\section*{Linewidth from dose and focus: parameters, leverage, prediction interval}

\subsection*{Problem}

A soft sensor predicts resist linewidth $L$ from exposure dose $D$ and focus setting $F$. Model system:
\begin{equation}
L = L_* + S\,\frac{D-D_0}{\Delta D} - K\left(\frac{F-F_*}{a}\right)^2 + \varepsilon ,
\label{eq:phys}
\end{equation}
with $D_0=200\ \mathrm{J/m^2}$, $\Delta D=10\ \mathrm{J/m^2}$, $a=20\ \mathrm{nm}$. Dose and focus are known without error. The errors $\varepsilon$ are independent and normal, with mean zero and common variance $\sigma^2$; they include the metrology error.

Twelve training wafers, one per cell, in coded settings $u=(D-D_0)/\Delta D$ and $v=F/a$. The readings, in nm, are made for this exercise and rounded to the nearest $0.1$ nm:

\begin{center}
\begin{tabular}{c|cccc}
 & $v=-3$ & $v=-1$ & $v=1$ & $v=3$ \\ \hline
$u=-1$ & 45.8 & 47.1 & 47.9 & 46.6 \\
$u=0$ & 43.5 & 45.7 & 46.3 & 44.4 \\
$u=1$ & 42.0 & 44.1 & 43.8 & 42.9
\end{tabular}
\end{center}

Find:
\begin{enumerate}
\item $L_*$, $S$, $K$, $F_*$ and $\sigma$, with standard errors for the first four;
\item the $95\%$ prediction interval for the reading of a new wafer at $D=205\ \mathrm{J/m^2}$, $F=40\ \mathrm{nm}$;
\item a bound on the effect of the rounding on that interval.
\end{enumerate}

\subsection*{1. Make the model linear}

Put $q=(v^2-5)/4$, which equals $\pm1$ on the training wafers. Then
\begin{equation}
L = b_0+b_1u+b_2v+b_3q+\varepsilon .
\label{eq:lin}
\end{equation}
Completing the square in $v$ and comparing with \eqref{eq:phys}:
\begin{equation}
S=b_1,\quad K=-\frac{b_3}{4},\quad v_*=\frac{F_*}{a}=-\frac{2b_2}{b_3},\quad
L_*=b_0-\frac{5b_3}{4}-\frac{b_2^2}{b_3}.
\label{eq:map}
\end{equation}
Condition: $b_3\neq0$.

Stack the rows $x_i'=(1,u_i,v_i,q_i)$ into $X$. Here $n=12$ and $p=4$; $p$ counts the intercept. The columns are orthogonal:
\begin{equation}
X'X=\mathrm{diag}(12,\,8,\,60,\,12).
\end{equation}

\subsection*{2. Least squares}

With $A=(X'X)^{-1}X'$, the estimate is $\hat b=Ay$. Written out,
\begin{equation}
\hat b_0=\frac{\sum y_i}{12},\quad
\hat b_1=\frac{\sum u_iy_i}{8},\quad
\hat b_2=\frac{\sum v_iy_i}{60},\quad
\hat b_3=\frac{\sum q_iy_i}{12}.
\end{equation}
Values: $\hat b_0=45.008$, $\hat b_1=-1.825$, $\hat b_2=0.148$, $\hat b_3=-0.808$, all in nm.

Orthogonality gives the residual sum of squares and the error estimate:
\begin{equation}
\mathrm{RSS}=\sum y_i^2-12\hat b_0^2-8\hat b_1^2-60\hat b_2^2-12\hat b_3^2,
\qquad s^2=\frac{\mathrm{RSS}}{n-p}.
\end{equation}
Result: $s=0.288$ nm, the estimate of $\sigma$, on 8 degrees of freedom.

\subsection*{3. From reading errors to parameter errors}

Since $AX=I$, $\hat b-b=A\varepsilon$. Hence
\begin{equation}
\mathrm{Cov}(\hat b)=\sigma^2AA'=\sigma^2(X'X)^{-1}.
\end{equation}
The four estimates are uncorrelated, with variances $\sigma^2/12$, $\sigma^2/8$, $\sigma^2/60$, $\sigma^2/12$.

For the nonlinear maps in \eqref{eq:map}, expand to first order in the coefficient errors:
\begin{equation}
\delta v_*=-\frac{2}{b_3}\,\delta b_2+\frac{2b_2}{b_3^2}\,\delta b_3,
\qquad
\delta L_*=\delta b_0+v_*\,\delta b_2+\frac{v_*^2-5}{4}\,\delta b_3 .
\end{equation}
Square, average, replace $\sigma$ by $s$ and the coefficients by their estimates:
\begin{align}
\mathrm{se}(S)&=\frac{s}{\sqrt8}, &
\mathrm{se}(K)&=\frac{s}{4\sqrt{12}},\\
\mathrm{se}(F_*)&=\frac{a\,s}{4K}\sqrt{\frac1{15}+\frac{v_*^2}{12}}, &
\mathrm{se}(L_*)&=s\sqrt{\frac1{12}+\frac{v_*^2}{60}+\frac{(v_*^2-5)^2}{192}} .
\end{align}

\begin{center}
\begin{tabular}{lcc}
parameter & estimate (nm) & standard error (nm) \\ \hline
$L_*$ & 46.05 & 0.13 \\
$S$ & -1.82 & 0.10 \\
$K$ & 0.202 & 0.021 \\
$F_*$ & 7.3 & 2.0
\end{tabular}
\end{center}

The estimate of $K$ is positive, so the fitted linewidth has its maximum over focus at the estimate of $F_*$, 7.3 nm.

\subsection*{4. Leverage}

For a wafer with regressor vector $x$ define
\begin{equation}
h=x'(X'X)^{-1}x=\frac1{12}+\frac{u^2}{8}+\frac{v^2}{60}+\frac{q^2}{12}.
\label{eq:h}
\end{equation}
The training leverages are the diagonal entries of $H=XA$. Their sum is
\begin{equation}
\mathrm{tr}(XA)=\mathrm{tr}(AX)=\mathrm{tr}(I_p)=p,
\end{equation}
so their mean is $p/n=1/3$.

New wafer: $u=0.5$, $v=2$, $q=-0.25$. By \eqref{eq:h}, $h=0.186$, below the training mean.

\subsection*{5. Prediction interval}

Let $y_0=x'b+\varepsilon_0$ be the new reading, with $\varepsilon_0$ independent of the training errors and of the same normal law. The prediction is $\hat y_0=x'\hat b$. Put $c'=x'A$; then $c'c=h$ and
\begin{equation}
y_0-\hat y_0=\varepsilon_0-c'\varepsilon,
\qquad
\mathrm{Var}(y_0-\hat y_0)=\sigma^2(1+h).
\end{equation}
The 1 is the new wafer's own error; $h$ is the error of the fitted coefficients.

Next, the law of $s$:
\begin{itemize}
\item The residual vector is $(I-H)\varepsilon$. $I-H$ is an orthogonal projection of rank $n-p$, so $(n-p)s^2/\sigma^2$ is $\chi^2_{n-p}$.
\item $A(I-H)=0$, so the residuals are uncorrelated with $\hat b$. Joint normality makes them independent.
\item $\varepsilon_0$ is independent of both.
\end{itemize}
Therefore
\begin{equation}
T=\frac{y_0-\hat y_0}{s\sqrt{1+h}}
\end{equation}
has Student's $t$ law with $n-p$ degrees of freedom. The interval with coverage $1-\alpha$ is
\begin{equation}
\hat y_0\pm t\,s\sqrt{1+h},\qquad P(|T|\le t)=1-\alpha .
\label{eq:pi}
\end{equation}
Coverage refers to repeated draws of the training errors and of $\varepsilon_0$, at fixed $X$ and $x$.

Quantile for 8 degrees of freedom: the density is proportional to $(1+\tau^2/8)^{-9/2}$. Substitute $z=\tau/\sqrt{8+\tau^2}$ and set $w=t/\sqrt{8+t^2}$:
\begin{equation}
P(|T|\le t)=\frac{35}{16}\int_0^w(1-z^2)^3\,dz
=\frac{35}{16}\left(w-w^3+\frac{3w^5}{5}-\frac{w^7}{7}\right).
\end{equation}
Setting this to $0.95$ gives $w=0.6319$ and $t=\sqrt8\,w/\sqrt{1-w^2}=2.306$.

Result: $\hat y_0=44.59$ nm, half-width $0.72$ nm. The interval runs from $43.87$ to $45.32$ nm.

The prediction and both ends of its interval rise and fall together with focus, while the width of the interval changes little across the training range. The curves show $\hat y_0$ and the ends of the $95\%$ interval for a single new reading against $F$, with the dose held at $D=205\ \mathrm{J/m^2}$. The marked point is the prediction for the new wafer at $F=40$ nm.

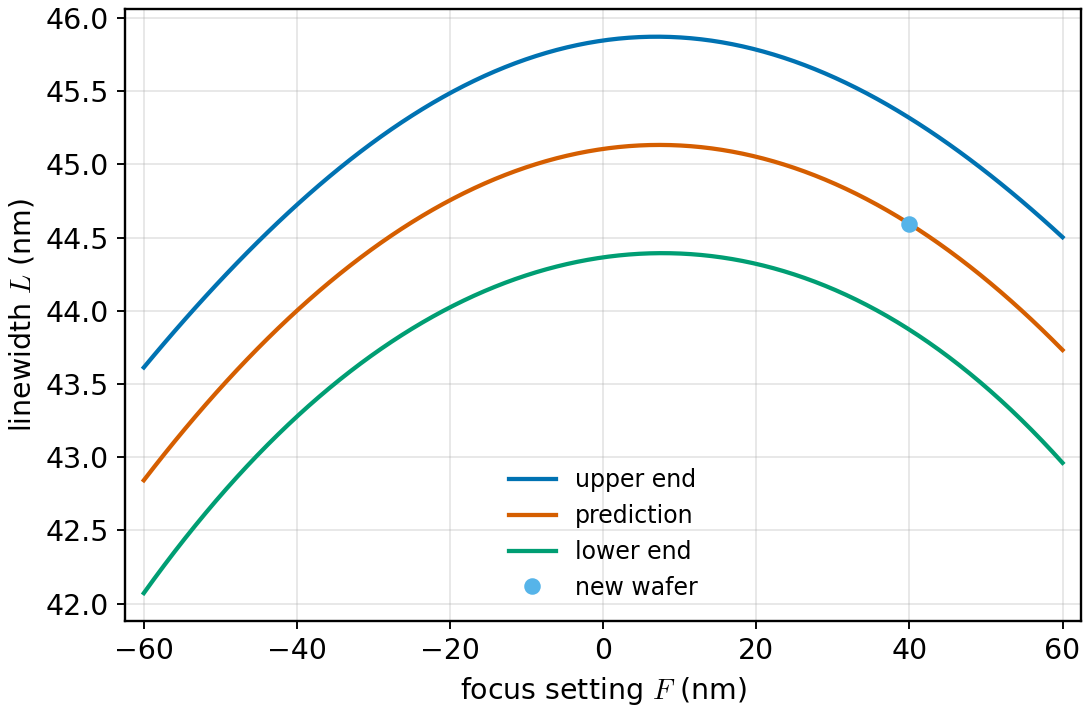

\subsection*{6. Rounding}

The normal law was assumed for readings before rounding. Recorded readings are $y_i+\delta_i$ with $|\delta_i|\le r=0.05$ nm. Two bounds follow.
\begin{itemize}
\item Prediction: $|c'\delta|\le\|c\|\,\|\delta\|\le r\sqrt{nh}$, by Cauchy--Schwarz.
\item Error estimate: an orthogonal projection does not lengthen a vector, so $\|(I-H)y\|$ shifts by at most $\|\delta\|\le r\sqrt n$, and $s$ by at most $r\sqrt{n/(n-p)}$.
\end{itemize}
Each end of \eqref{eq:pi} therefore moves by at most
\begin{equation}
B=r\left(\sqrt{nh}+t\sqrt{1+h}\,\sqrt{\frac{n}{n-p}}\right)=0.23\ \mathrm{nm}.
\end{equation}
If the new reading is rounded in the same way, it moves by at most $r$ more. Widening both ends by $B+r$ gives $43.59$ to $45.60$ nm. This interval contains the recorded new reading whenever the interval from unrounded data contains the unrounded one, so its coverage is at least $95\%$ under the stated premises.